\section*{How does the thermal cloud of interstitial hydrogen respond to isotope, temperature and stiffness?}

\textbf{Question.} I model hydrogen at an octahedral site of a palladium contact layer as a particle in a harmonic well with a fixed centre. The atom has mass $m=1.008$ amu, the temperature is $T=300$ K, and I assume a vibrational quantum $\hbar\omega=69$ meV along each axis. Classical equipartition gives $\langle x^2\rangle=k_BT/K$ with the force constant $K=m\omega^2$. Starting from this state, I change one thing at a time:

\begin{itemize}
\item[(a)] hydrogen is replaced by deuterium, of mass 2.014 amu, in the same well;
\item[(b)] the temperature is raised to 600 K;
\item[(c)] the force constant is multiplied by 1.2;
\item[(d)] the temperature is lowered to 100 K.
\end{itemize}

In which direction does $\langle x^2\rangle$ move, and how far? I also expand the partition function in powers of $\hbar\omega/k_BT$. Does anything happen to the atom when that series stops converging?

\section*{Answer}

The mean square displacement falls in (a), rises in (b) by less than the classical factor, and falls in (c) and (d). The signs and the first estimates of size all come from one number,
\begin{equation}
e(u)=\frac{u}{\sinh u},\qquad u=\frac{\hbar\omega}{k_BT},
\label{e}
\end{equation}
which is $e=0.372$ at your starting point, where $u=2.67$. Nothing happens to the atom where the series stops converging. All numbers below belong to your model, since they rest on the assumed quantum.

\subsection*{The Slater sum}

The cubic symmetry of the octahedral site makes the force-constant tensor a multiple of the unit tensor. The three axes therefore separate, and one axis suffices. With $\xi=x\sqrt{m\omega/\hbar}$, the kernel $k(\xi,\eta;u)$ of $e^{-\beta H}$, where $\beta=1/k_BT$, obeys the Bloch equation
\begin{equation}
-\frac{\partial k}{\partial u}=\frac12\left(-\frac{\partial^2}{\partial\xi^2}+\xi^2\right)k,
\qquad k\to\delta(\xi-\eta)\ \text{ as } u\to0 .
\label{bloch}
\end{equation}
Insert $k=\exp(-\tfrac12a\xi^2+b\xi-c)$, with $a$, $b$ and $c$ depending on $u$. Comparing powers of $\xi$ gives
\begin{equation}
a'=1-a^2,\qquad b'=-ab,\qquad c'=\tfrac12(a-b^2).
\end{equation}
The initial condition selects $a=\coth u$, $b=\eta/\sinh u$ and $c=\tfrac12\ln(2\pi\sinh u)+\tfrac12\eta^2\coth u$. Hence
\begin{equation}
k(\xi,\eta;u)=\frac{1}{\sqrt{2\pi\sinh u}}
\exp\left[-\frac{(\xi^2+\eta^2)\cosh u-2\xi\eta}{2\sinh u}\right],
\label{mehler}
\end{equation}
which is the Bloch--Mehler formula. On the diagonal, $(\cosh u-1)/\sinh u=\tanh(u/2)$. I define the Slater sum as the diagonal element in $x$ times the thermal wavelength $\Lambda=\hbar\sqrt{2\pi\beta/m}$:
\begin{equation}
S(x)=\Lambda\langle x|e^{-\beta H}|x\rangle
=\sqrt{\frac{u}{\sinh u}}\,
\exp\left[-\frac{m\omega}{\hbar}\tanh\left(\frac u2\right)x^2\right].
\label{slater}
\end{equation}
For $u\to0$ this becomes the classical Boltzmann factor $\exp(-\beta Kx^2/2)$. At any $u$ it is a Gaussian in $x$, with variance
\begin{equation}
\sigma^2=\langle x^2\rangle=\frac{\hbar}{2m\omega}\coth\frac u2 .
\label{var}
\end{equation}
At your starting point $\sigma=0.186$ \AA.

\subsection*{Reasoning: three exponents from one number}

Write \eqref{var} in terms of the quantities you change:
\begin{equation}
\sigma^2=\frac{\hbar}{2\sqrt{mK}}\coth\frac u2,\qquad
u=\frac{\hbar}{k_BT}\sqrt{\frac Km}.
\end{equation}
Since $d\ln\coth(u/2)/du=-1/\sinh u$, the logarithmic responses, each with the other two quantities fixed, are
\begin{equation}
\frac{\partial\ln\sigma^2}{\partial\ln T}=e,\qquad
\frac{\partial\ln\sigma^2}{\partial\ln K}=-\frac{1+e}{2},\qquad
\frac{\partial\ln\sigma^2}{\partial\ln m}=-\frac{1-e}{2}.
\label{exps}
\end{equation}
By \eqref{slater}, $e=S(0)^2$: the square of the Slater sum at the site centre is the temperature exponent of the variance.

For $u>0$ we have $\sinh u>u$, so $0<e<1$. This fixes every sign. Heating widens the cloud, while a stiffer well or a heavier atom narrows it. The limit $e\to1$ gives the equipartition exponents $(1,-1,0)$ for $(T,K,m)$. The limit $e\to0$ gives those of the ground state, $(0,-\tfrac12,-\tfrac12)$. Your starting point has the exponents $0.372$, $-0.686$ and $-0.314$.

A first estimate for a finite change raises the factor of change to the starting exponent. The direction of its error can also be predicted. The derivative
\begin{equation}
\frac{de}{du}=\frac{\sinh u-u\cosh u}{\sinh^2u}
\end{equation}
is negative because $\tanh u<u$, so $e$ falls as $u$ grows.

\begin{itemize}
\item[(a)] A heavier atom lowers $u$ and raises $e$. The mass exponent shrinks in magnitude on the way, so the estimate exaggerates the narrowing.
\item[(b)] Heating lowers $u$ and raises $e$. The temperature exponent grows on the way, so the estimate understates the widening. The exponent stays below 1, so the widening stays below the classical factor.
\item[(c)] Stiffening raises $u$ and lowers $e$. The stiffness exponent shrinks in magnitude, so the estimate exaggerates the narrowing.
\item[(d)] Cooling raises $u$ and lowers $e$. The estimate again exaggerates the narrowing.
\end{itemize}

Cooling also has a floor. As $T\to0$ at fixed $m$ and $K$, $\sigma^2\to\hbar/2m\omega$, which is $\tanh(u/2)=0.870$ times the starting variance. No amount of cooling can remove more than 13.0\% of it.

\subsection*{Calculation}

The table compares the estimates with the closed form \eqref{var}. Ratios refer to the starting variance $\sigma_0^2$. The last column is the density at a displacement $d=0.5$ \AA\ along one axis, relative to the density at the centre:
\begin{equation}
r=\frac{S(d)}{S(0)}=\exp\left(-\frac{d^2}{2\sigma^2}\right).
\label{tail}
\end{equation}
It assumes that the well is harmonic out to $d$.

\begin{center}
\begin{tabular}{lccccc}
\hline
State & $u$ & Estimate & $\sigma^2/\sigma_0^2$ & $\sigma$ (\AA) & $r$\\
\hline
Start & 2.67 & 1 & 1 & 0.186 & 0.0268\\
(a) Deuterium & 1.89 & 0.805 & 0.835 & 0.170 & 0.0131\\
(b) Heated & 1.33 & 1.29 & 1.49 & 0.227 & 0.0884\\
(c) Stiffened & 2.92 & 0.882 & 0.885 & 0.175 & 0.0167\\
(d) Cooled & 8.01 & 0.665 & 0.871 & 0.173 & 0.0157\\
\hline
\end{tabular}
\end{center}

\textbf{(a) Deuterium.} The potential is unchanged, so $\omega\propto m^{-1/2}$ and the quantum drops to 48.8 meV. The variance falls by 16.5\%. Equipartition predicts no change, because its variance $k_BT/K$ contains no mass. The whole isotope effect on the width is therefore a quantum effect.

\textbf{(b) Heating.} The variance rises by 49.2\%, whereas equipartition predicts 100\%. The zero-point part $\hbar/2m\omega$ of the variance does not depend on temperature, so it does not share in the increase.

\textbf{(c) Stiffening.} The variance falls by 11.5\%, against 16.7\% from equipartition. A stiffer well confines the atom more tightly, but it also raises $u$ and with it the ratio of the quantum variance to the classical one,
\begin{equation}
\frac{\sigma^2}{k_BT/K}=\frac u2\coth\frac u2 .
\end{equation}
This increase offsets part of the confinement.

\textbf{(d) Cooling.} The variance falls by 12.9\%, while equipartition predicts 66.7\%. The floor derived above sets the limit.

The hydrogen curve levels off on cooling, while the equipartition line keeps falling in proportion to $T$. Plotted is the variance \eqref{var} against temperature for hydrogen with $\hbar\omega=69$ meV, for deuterium in the same well, and for hydrogen with the force constant multiplied by 1.2; the equipartition line belongs to the original well. Deuterium has the narrowest cloud at low temperature, but above your starting temperature of 300 K its curve crosses that of the stiffened well and approaches the equipartition line.

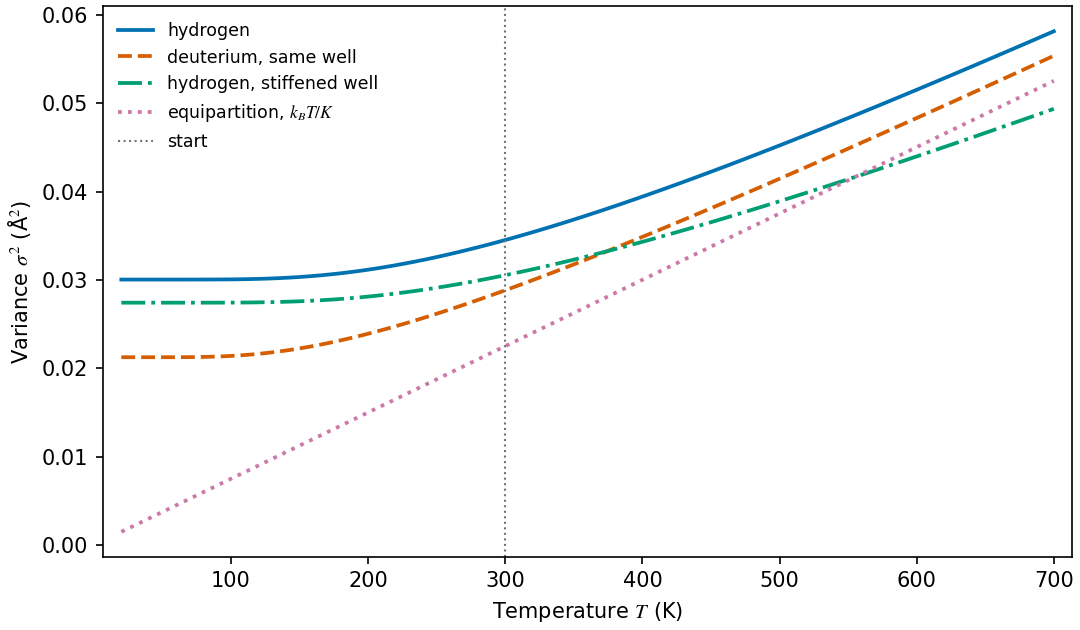

The density at $d$ responds more strongly than the width. From \eqref{tail},
\begin{equation}
\frac{d\ln r}{d\ln\sigma^2}=\frac{d^2}{2\sigma^2},
\end{equation}
where the $d^2$ on the right is the square of the displacement. This equals 3.62 at the start. A small relative change of the variance is multiplied by this factor in $r$.

\subsection*{The partition function and its series}

Integrating the diagonal of \eqref{mehler} over $\xi$ gives the partition function of one axis,
\begin{equation}
Z=\frac{1}{2\sinh(u/2)}
=\frac1u\left(1-\frac{u^2}{24}+\frac{7u^4}{5760}-\cdots\right).
\label{Z}
\end{equation}
The prefactor $1/u$ is the classical partition function, with phase space measured in units of $2\pi\hbar$. The bracket is the quantum correction $(u/2)/\sinh(u/2)$.

As a function of complex $u$, the bracket has its nearest poles at $u=\pm2\pi i$. The zero of the sine at $u=0$ is cancelled by the numerator. The series therefore converges for $|u|<2\pi$, which for your oscillator means temperatures above
\begin{equation}
T_*=\frac{\hbar\omega}{2\pi k_B}=127\ \text{K}.
\end{equation}
Case (d) lies below $T_*$. The three terms shown in \eqref{Z} give the following values for the bracket:

\begin{itemize}
\item at 300 K, 0.765 against the closed form 0.755;
\item at 100 K, 3.32 against the closed form 0.146.
\end{itemize}

The poles lie on the imaginary axis. For every real $u>0$ the function $1/(2\sinh(u/2))$ is analytic, so no thermodynamic quantity of the oscillator is singular at $T_*$. What ends there is the expansion about the classical limit.

The temperature $T_*$ also responds to the isotope, since it is proportional to $\omega$. Deuterium in the same well at 100 K has $u=5.66$, which is below $2\pi$, so its series converges where that of hydrogen diverges.

The correction also gives an isotope effect in the free energy. For three axes, the quantum excess over the classical free energy is
\begin{equation}
F-F_{\rm cl}=3k_BT\ln\frac{\sinh(u/2)}{u/2}.
\end{equation}
With $y=u/2$, the derivative of the logarithm is $\coth y-1/y$, which is positive because $\tanh y<y$. The excess must therefore fall when deuterium lowers $u$ at fixed temperature. At 300 K it goes from 21.8 meV for hydrogen to 11.2 meV for deuterium.